\section*{One mean trap count for every access transistor?}

Take a large set of nominally identical n-channel access transistors and freeze their random telegraph noise at one instant. In each transistor any number of oxide traps, including none, may hold an electron. Let $K$ be the number of charged traps and $S\ge 0$ the threshold shift, measured from the state with all traps empty. The standard distribution of $S$ assigns the same mean of $K$ to every transistor. This page drops that assumption and keeps the others:
\begin{itemize}
\item the steps of the charged traps add;
\item the steps are independent of each other and of $K$, with density $e^{-x/h}/h$ and the same mean $h$ in every transistor.
\end{itemize}

\subsection*{Where the assumption enters}

Suppose the total number of traps in a transistor is Poisson with mean $M$, and each trap is independently charged at the snapshot with probability $p$. If $p$ is drawn independently for each trap, with average $\bar p$, the generating function of $K$ is
\begin{equation}
\mathrm{E}\,z^K=\exp\left[M\left(\mathrm{E}(1-p+pz)-1\right)\right]=\exp[N(z-1)],\qquad N=M\bar p .
\end{equation}
So $K$ is Poisson with mean $N$ even though the traps differ in occupancy. Variation from trap to trap leaves the law intact. What the derivation needs is that $M$ and $\bar p$, or at least their product, be the same in every transistor.

Given $K=k\ge1$, the shift is a sum of $k$ exponential steps. Adding the corresponding densities with Poisson weights gives, for $x>0$,
\begin{align}
f(x)&=\sum_{k=1}^{\infty}\frac{e^{-N}N^k}{k!}\,
\frac{x^{k-1}e^{-x/h}}{h^k(k-1)!}\\
&=e^{-N-x/h}\sqrt{\frac{N}{hx}}\;I_1\!\left(2\sqrt{\frac{Nx}{h}}\right),
\end{align}
together with a weight $e^{-N}$ at $S=0$. Here $I_\nu$ is the modified Bessel function of the first kind. Because a step has second moment $2h^2$, the mean and variance are
\begin{equation}
\mathrm{E}S=Nh,\qquad \mathrm{Var}\,S=2Nh^2=2h\,\mathrm{E}S .
\end{equation}

\subsection*{How the tail responds to the mean count}

For a cell the useful quantity is the probability that the shift exceeds a chosen level, $Q(x;N)=\Pr(S>x)$. Write $u=x/h$. With exactly $k$ charged traps this probability is
\begin{equation}
Q_k=e^{-u}\sum_{j=0}^{k-1}\frac{u^j}{j!},\qquad Q_0=0 .
\end{equation}
The Poisson weights $P_k=e^{-N}N^k/k!$ obey $\partial_N P_k=P_{k-1}-P_k$, with $P_{-1}=0$. Shifting the summation index therefore turns a derivative with respect to $N$ into the effect of one extra trap:
\begin{align}
\frac{\partial Q}{\partial N}
&=\sum_{k=0}^{\infty}P_k\,(Q_{k+1}-Q_k)
=e^{-N-u}\sum_{k=0}^{\infty}\frac{(Nu)^k}{(k!)^2}\\
&=e^{-N-u}I_0(2\sqrt{Nu}) .
\end{align}
A second derivative, using $I_0'=I_1$, gives
\begin{equation}
\frac{\partial^2 Q}{\partial N^2}
=e^{-N-u}\left[\sqrt{\frac{u}{N}}\,I_1(2\sqrt{Nu})-I_0(2\sqrt{Nu})\right].
\end{equation}

\subsection*{The first correction}

Now give each transistor its own mean count $\Lambda\ge0$. Across the set, $\Lambda$ has mean $N$ and standard deviation $sN$. Given $\Lambda$, the earlier derivation holds with $N$ replaced by $\Lambda$. The tail over the whole set is the average $\mathrm{E}\,Q(x;\Lambda)$.

Expand $Q(x;\Lambda)$ about $\Lambda=N$. The linear term averages to zero, and the quadratic term leaves
\begin{align}
\mathrm{E}\,Q(x;\Lambda)&=Q(x;N)+\Delta Q+\text{remainder},\\
\Delta Q&=\frac{s^2N^2}{2}\,e^{-N-u}
\left[\sqrt{\frac{u}{N}}\,I_1(2\sqrt{Nu})-I_0(2\sqrt{Nu})\right].
\end{align}
The remainder can be bounded. The third derivative of $Q$ is a Poisson average of $Q_{k+3}-3Q_{k+2}+3Q_{k+1}-Q_k$. Each $Q_k$ lies between 0 and 1, so this derivative has magnitude at most 4. The remainder is thus at most $\frac{2}{3}\mathrm{E}|\Lambda-N|^3$. It is of order $s^3$ or smaller if $\mathrm{E}|\Lambda-N|^3/(sN)^3$ stays bounded as $s\to0$ at fixed $N$.

The sign of $\Delta Q$ depends on the level. At $x=0$ the bracket is $-1$: more transistors have no charged trap. The bracket changes sign once, where $\sqrt{u/N}\,I_1/I_0=1$. To see this, use
\begin{equation}
I_0(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}\,d\theta .
\end{equation}
The ratio $I_1(z)/I_0(z)$ is the mean of $\cos\theta$ under the weight $e^{z\cos\theta}$, and its derivative is the variance of $\cos\theta$, which is positive. The ratio tends to 1 at large $z$, so $\sqrt{u/N}\,I_1/I_0$ rises from zero without bound. Beyond the crossing, $\Delta Q$ is positive.

\subsection*{The correction looks like a larger step}

The Laplace transform shows what the correction does to a fit. For one transistor,
\begin{equation}
\mathrm{E}\left[e^{-tS}\,|\,\Lambda\right]=e^{-\Lambda y},\qquad y=\frac{ht}{1+ht}.
\end{equation}
Averaging over $\Lambda$ to order $s^2$ gives $e^{-Ny}(1+s^2N^2y^2/2)$.

Compare this with the original law, but with changed parameters
\begin{equation}
h'=h(1+\varepsilon),\qquad N'=\frac{N}{1+\varepsilon},\qquad \varepsilon=\frac{s^2N}{2}.
\end{equation}
Its transform is
\begin{equation}
\exp\left[-\frac{N'h't}{1+h't}\right]
=\exp\left[-\frac{Ny}{1+\varepsilon y}\right]
=e^{-Ny}\left(1+\varepsilon Ny^2+\dots\right).
\end{equation}
Since $\varepsilon N=s^2N^2/2$, the two agree to order $s^2$. To this order the distribution keeps its form; its parameters change.

The same $h'$ and $N'$ follow from fitting the mean and variance. The law of total variance gives, for any $s$,
\begin{equation}
\mathrm{E}S=Nh,\qquad \mathrm{Var}\,S=h^2(2N+s^2N^2)=2h'\,\mathrm{E}S .
\end{equation}
A fit to one snapshot that assumes a common mean count therefore reports too large a step and too few traps. To order $s^2$, the shape of the histogram gives no warning.

A separate value of $h$ breaks the ambiguity. Resolve individual steps in time traces and average their heights with equal weight per trap. Under the premise of a common exponential step law, and provided that no steps are missed because they are small, this average estimates $h$ without using $N$. The snapshot then yields
\begin{equation}
s^2=\frac{\mathrm{Var}\,S}{(\mathrm{E}S)^2}-\frac{2h}{\mathrm{E}S}.
\end{equation}

\subsection*{Size in an access-transistor snapshot}

Consider a model access transistor with an assumed mean of $N=$ 2 charged traps, an assumed mean step $h=$ 4 mV and an assumed relative spread $s=$ 0.3 of the mean count between transistors. The results below belong to this model.

The mean shift is 8 mV. Its standard deviation rises from 8 mV with a common mean count to 8.35 mV with the spread. A fit to mean and variance overestimates the step by 9.0\%, giving $h'=$ 4.36 mV. The correction to the tail changes sign at $x=$ 10.3 mV.

For a check beyond order $s^2$, let $\Lambda$ follow a gamma distribution with shape $r=1/s^2$ and mean $N$. Averaging the Poisson weights over it gives
\begin{equation}
\Pr(K=k)=\frac{\Gamma(k+r)}{\Gamma(r)\,k!}
\left(\frac{r}{r+N}\right)^r\left(\frac{N}{r+N}\right)^k .
\end{equation}
The tail is the sum of these weights times $Q_k$. The table lists probabilities in percent. ``Corrected'' means $Q+\Delta Q$, and ``refitted'' means the original law with $h'$ and $N'$.

\begin{center}
\begin{tabular}{cccccc}
$x$ (mV) & $Q$ & $\Delta Q$ & corrected & gamma average & refitted\\
\hline
8 & 39.6 & −0.509 & 39.1 & 39.1 & 39.1\\
20 & 8.61 & 0.668 & 9.27 & 9.24 & 9.24\\
40 & 0.417 & 0.127 & 0.544 & 0.554 & 0.551
\end{tabular}
\end{center}

At 40 mV the first correction is 30.5\% of the uncorrected tail. It supplies 92.5\% of the full change found with the gamma average. The same spread that alters the fitted step by 9.0\% thus has a larger relative effect on the probability of a large shift.

The plot below shows the change of the tail relative to $Q$ as a function of the level $x$, for $N=$ 2, $h=$ 4 mV and $s=$ 0.3. The spread slightly lowers the tail at small levels and raises it increasingly at large ones. Far out, the first correction falls short of the gamma average, which the refitted law follows more closely.

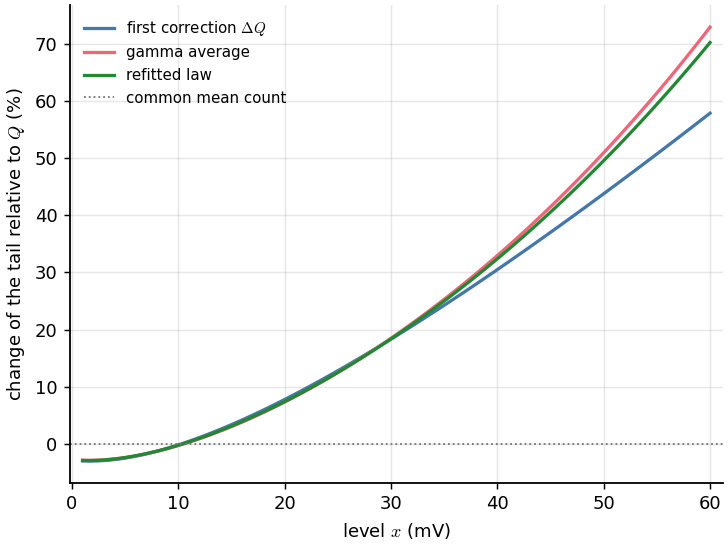

The transforms of the refitted law and the gamma average first differ at order $s^4$. With $w=s^2Ny$, the logarithms of the two transforms are $-Ny\ln(1+w)/w$ and $-Ny/(1+w/2)$. Expanding both gives
\begin{equation}
-\frac{Ny}{w}\left[\ln(1+w)-\frac{w}{1+w/2}\right]
=-\frac{s^4N^3y^3}{12}+O(s^6).
\end{equation}
At 40 mV the refitted and gamma-averaged tails differ by 0.43\%.

This leads to two different uses of the snapshot. For the tail of the same set of transistors, $h'$ and $N'$ include the first effect of the spread. For the physical step height or the mean number of charged traps, they are biased, and the separately measured $h$ is needed.